# Tunnelling splitting from a ratio of path integrals: limits and scaling

## Model and dimensional analysis

A particle of mass $m$ moves in one dimension in the double well $V(x)=V_0(1-x^2/a^2)^2$. Its levels $E_n$ have real, normalised eigenfunctions $\psi_n$ of parity $(-1)^n$. The tunnelling splitting is $\Delta=E_1-E_0$, and $\beta=1/k_BT$.

The five quantities $m,a,V_0,\hbar,\beta$ contain three base dimensions, which leaves two dimensionless groups. We choose $s=S_0/\hbar$ and $b=\beta\hbar\omega$, where

$$\omega=\sqrt{\frac{8V_0}{ma^2}},\qquad S_0=\int_{-a}^{a}\sqrt{2mV}\,dx=\tfrac23m\omega a^2$$

are the angular frequency in one well and the barrier action. With $q=x/a$ the Hamiltonian becomes

$$\frac{H}{\hbar\omega}=-\frac{1}{3s}\frac{d^2}{dq^2}+\frac{3s}{16}(1-q^2)^2. \tag{1}$$

Hence $\Delta/\hbar\omega$ is a function of $s$ alone. The barrier equals the harmonic zero-point energy $\hbar\omega/2$ at $s=8/3$, which we take as the crossover from shallow to deep wells.

## The ratio and the doublet

The density matrix $\rho(x,x';\beta)=\langle x|e^{-\beta H}|x'\rangle$ is a sum over paths with weight $e^{-\mathcal A}$. With imaginary time $t$ in units of $1/\omega$,

$$\mathcal A=\frac{3s}{2}\int_0^b\left[\frac{\dot q^2}{2}+\frac{(1-q^2)^2}{8}\right]dt .$$

Path-integral Monte Carlo divides $b$ into $P$ steps of length $h=b/P$. Pin the end of the path at $q=1$ and let its start be a sampled variable, $q=\pm1$. The normalisation cancels in the ratio of counts $N_-/N_+$, which for many samples and $h\to0$ tends to

$$R=\frac{\rho(a,-a;\beta)}{\rho(a,a;\beta)}=\frac{\sum_n(-1)^nA_ne^{-\beta E_n}}{\sum_nA_ne^{-\beta E_n}},\qquad A_n=\psi_n(a)^2 .$$

The combination $(1+R)/(1-R)$ is the even-state sum divided by the odd-state sum. Its logarithm is

$$y\equiv\ln\frac{1+R}{1-R}=\Delta(\beta-\beta_0)+\epsilon,\qquad \beta_0=\frac1\Delta\ln\frac{A_1}{A_0},$$

where the higher states contribute, to leading order at large $\beta$,

$$\epsilon\simeq\frac{A_2}{A_0}e^{-\beta(E_2-E_0)}-\frac{A_3}{A_1}e^{-\beta(E_3-E_1)}. \tag{2}$$

When the lowest doublet dominates, so that $|\epsilon|\ll y$,

$$\boxed{R=\tanh\frac{\Delta(\beta-\beta_0)}{2}} \tag{3}$$

This step used parity and holds for any symmetric double well. Runs at two temperatures eliminate $\beta_0$ through $\Delta=(y_2-y_1)/(\beta_2-\beta_1)$.

## Large $s$: dilute kinks

For $s\gg1$ and $b\gg\ln 6s$, the paths cross the barrier along the kink $q=\tanh(t/2)$ or its mirror image, each with $\mathcal A=s$. Small deviations from a kink are governed by the operator

$$M=-\partial_t^2+1-\tfrac32\,\mathrm{sech}^2(t/2).$$

The equation $(M+\kappa^2-1)f=0$ has the solution $f=e^{\kappa t}(3q^2-6\kappa q+4\kappa^2-1)$. By the Gelfand–Yaglom theorem, the determinant of $M+\kappa^2-1$ relative to its kink-free value is the ratio of this polynomial at $q=1$ and $q=-1$:

$$\frac{(\kappa-1)(2\kappa-1)}{(\kappa+1)(2\kappa+1)}.$$

Dividing out the translation eigenvalue $\kappa^2-1$ and letting $\kappa\to1$ leaves $1/12$. Translation itself supplies the measure $\sqrt{s/2\pi}\,dt$. A kink therefore has the weight $k=\sqrt{12}\sqrt{s/2\pi}\,e^{-s}$ per unit time.

The pinned ends shorten the time available to kinks. If the path ends a time $t_c\gg1$ after the kink centre, the tail $1-q=2e^{-t}$ becomes $2(e^{-t}-e^{t-2t_c})$ and arrives with speed $v=4e^{-t_c}$. The Hamilton–Jacobi relation $\partial\mathcal A/\partial t_c=-3sv^2/4$ then gives an extra action $6se^{-2t_c}$. Integrating $\exp(-6se^{-2t_c})$ over the kink position removes a time $(\ln 6s+\gamma)/2$ at each end, where $\gamma$ is Euler's constant. The time left is $b'=b-\ln 6s-\gamma$.

Take the kinks as non-interacting, with $k\ll1$. Then $n$ kinks contribute $(kb')^n/n!$. Odd $n$ joins opposite wells and even $n$ returns to the same well, so $R=\tanh kb'$. Comparison with (3) gives the large-$s$ forms

$$\Delta_k=2\hbar\omega\sqrt{\frac{6s}{\pi}}\,e^{-s},\qquad \hbar\omega\beta_0\simeq\ln 6s+\gamma. \tag{4}$$

Fluctuations scale as $s^{-1/2}$ and their odd orders average to zero, so the leading relative correction to $\Delta_k$ is of order $1/s$. Diagonalising (1) on a grid gives its coefficient, in the fourth column:

| $s$ | $\Delta/\hbar\omega$ | $\Delta/\Delta_k$ | $s(1-\Delta/\Delta_k)$ | $\hbar\omega\beta_0$ | $\ln 6s+\gamma$ |
|---|---|---|---|---|---|
| 4 | 0.0691 | 0.682 | 1.27 | 3.70 | 3.76 |
| 8 | 0.00226 | 0.863 | 1.09 | 4.73 | 4.45 |
| 16 | 1.16 × 10⁻⁶ | 0.936 | 1.03 | 5.38 | 5.14 |

In the last row the coefficient is close to 1, so $\Delta\approx\Delta_k(1-1/s)$ there.

In the original variables $\Delta_k\propto V_0^{3/4}m^{-1/4}a^{-1/2}e^{-s}$ with $s\propto a\sqrt{mV_0}$. The sensitivities of $\ln\Delta_k$ to $\ln a$, $\ln m$ and $\ln V_0$ are therefore $-(s+\tfrac12)$, $-(\tfrac s2+\tfrac14)$ and $-(\tfrac s2-\tfrac34)$.

## Small $s$: a quartic oscillator

Set $\eta=(3s/4)^{1/3}$ and $z=\eta q$. Equation (1) becomes

$$\frac{H}{\hbar\omega}=\frac{1}{4\eta}\left[-\partial_z^2+z^4-2\eta^2z^2+\eta^4\right].$$

First-order perturbation theory in $\eta^2$ gives

$$\frac{\Delta}{\hbar\omega}=\frac{c_0-2c_1\eta^2+O(\eta^4)}{4\eta}.$$

Here $c_0$ = 2.74 is the lowest gap of $-\partial_z^2+z^4$, diagonalised on a grid of spacing 0.15 in $z$, and $c_1=\langle z^2\rangle_1-\langle z^2\rangle_0$ = 0.540 follows from its two lowest states. The exponential dependence gives way to the power law $\Delta\simeq c_0(\hbar^4V_0/4m^2a^4)^{1/3}$.

Diagonalising (1) across the range of $s$, its only parameter, connects this power law to the kink result (4). The plot shows $\Delta/\hbar\omega$ following $c_0/4\eta$ at small $s$ and approaching $\Delta_k/\hbar\omega$ at large $s$. Near the crossover $s=8/3$, both limiting forms overestimate the splitting.

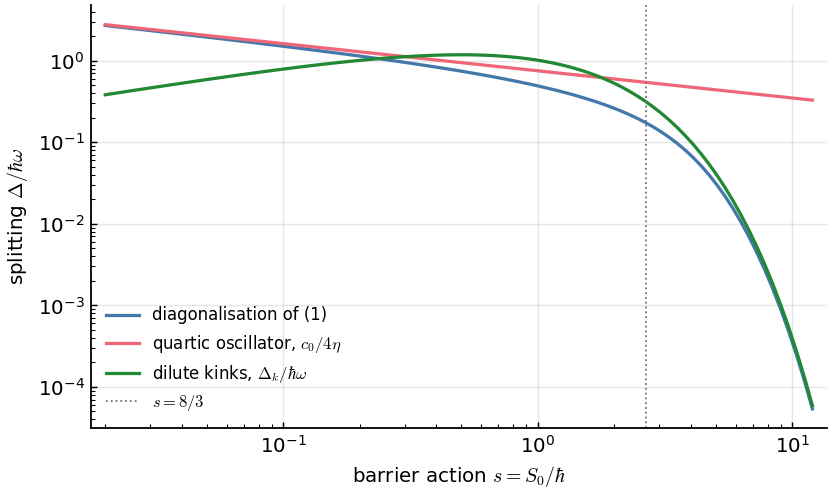

## Three temperature regimes

**Hot, $b\to0$ at fixed $s$.** Paths stay close to straight lines. The line between the wells has $\mathcal A=3s/b+sb/10$, and the line resting in one well has $\mathcal A=0$. Fluctuations of variance $O(b/s)$ change the potential term by $O(b^2)$, so

$$\ln R=-\frac{3s}{b}-\frac{sb}{10}+O(b^2).$$

The first term equals $-2ma^2/\hbar^2\beta$ and contains no barrier height. Positive weights make $R>0$, so (3) requires $\beta>\beta_0$. For the rest of this section take a deep well with $\beta_0>0$, that is $A_1>A_0$, as (4) gives for large $s$. The bound $\beta>\beta_0$ then defines the upper crossover $T_0=1/k_B\beta_0$.

**Intermediate, $|\epsilon|\ll y\ll1$.** Expanding (3) gives $R=y/2-y^3/24+\dots$ The leading term is the single-kink contribution and grows linearly with $\beta$.

**Cold, $y\gg1$.** Now $R\simeq1-2e^{-y}$. The asymptotes $R=y/2$ and $R=1$ meet at $y=2$, which defines the lower crossover $T_\times=1/[k_B(\beta_0+2/\Delta)]$.

## Sample count and time step

For $N$ independent samples, the fraction $p=N_-/N$ has the binomial variance $p(1-p)/N$. Since $y=-\ln(1-2p)$, linear error propagation at known $\beta_0$ gives

$$\frac{\sigma_\Delta}{\Delta}=\frac{\sqrt{e^{2y}-1}}{y\sqrt N}. \tag{5}$$

This behaves as $\sqrt{2/Ny}\,(1+y/2)$ for small $y$ and as $e^y(1-e^{-2y}/2)/(y\sqrt N)$ for large $y$. The minimum satisfies $y=1-e^{-2y}$. It lies at $y_*$ = 0.797, where $\sqrt N\,\sigma_\Delta/\Delta$ = 2.49.

For $h\ll1$, replacing $\dot q$ by a finite difference changes the kink action by

$$\delta\mathcal A=-\frac{3s}{2}\,\frac{h^2}{24}\int\ddot q^2\,dt=-\frac{sh^2}{120},$$

because $\int\ddot q^2dt=2/15$. The factor $e^{-s}$ in (4) thus rises by $e^{sh^2/120}$. Holding this exponent to a tolerance $\delta$ requires $h\le\sqrt{120\,\delta/s}$. At the opposite extreme, $P=1$, the ratio is $e^{-3s/b}$ and the barrier drops out.

## Numbers for a hydrogen trap in a niobium line

Model hydrogen trapped by oxygen in a niobium line as a particle between two equivalent sites, with no coupling to phonons or electrons. Take $m$ = 1.008 amu and the assumed values $a$ = 0.55 Å and $V_0$ = 300 meV, chosen to give a splitting near 0.2 meV. The results belong to this model.

These inputs give $\hbar\omega$ = 181 meV and $s$ = 8.82, on the deep-well side of the crossover. Equation (4) yields $\Delta_k$ = 0.220 meV, while diagonalisation yields $\Delta$ = 0.193 meV and $\hbar\omega\beta_0$ = 4.83.

To first order, a 1% increase in $a$ lowers $\Delta_k$ by 9.32%. Deuterium, of mass 2.014 amu in the same potential, has $s$ = 12.5 and a diagonalised splitting smaller by a factor of 43.7.

For hydrogen the crossovers are $T_0$ = 436 K and $T_\times$ = 1.12 K, and the error (5) is smallest at 2.79 K. The table uses (3) and (5) with $N$ = 10⁶. Its step count uses $\delta$ = 0.01, which gives $h$ = 0.369.

| $T$ (K) | $y$ | $R$ | $\sigma_\Delta/\Delta$ (%) | $P\approx b/h$ |
|---|---|---|---|---|
| 100 | 0.0173 | 0.00863 | 1.09 | 57.1 |
| 10 | 0.219 | 0.109 | 0.339 | 571 |
| 1 | 2.23 | 0.806 | 0.415 | 5710 |

At 100 K the correction (2) has magnitude 3.2 × 10⁻⁹, far below $y$, so the doublet condition holds in the warmest row. Cooling from there to 10 K reduces the statistical error by a factor of 3.2 and multiplies the number of steps by 10.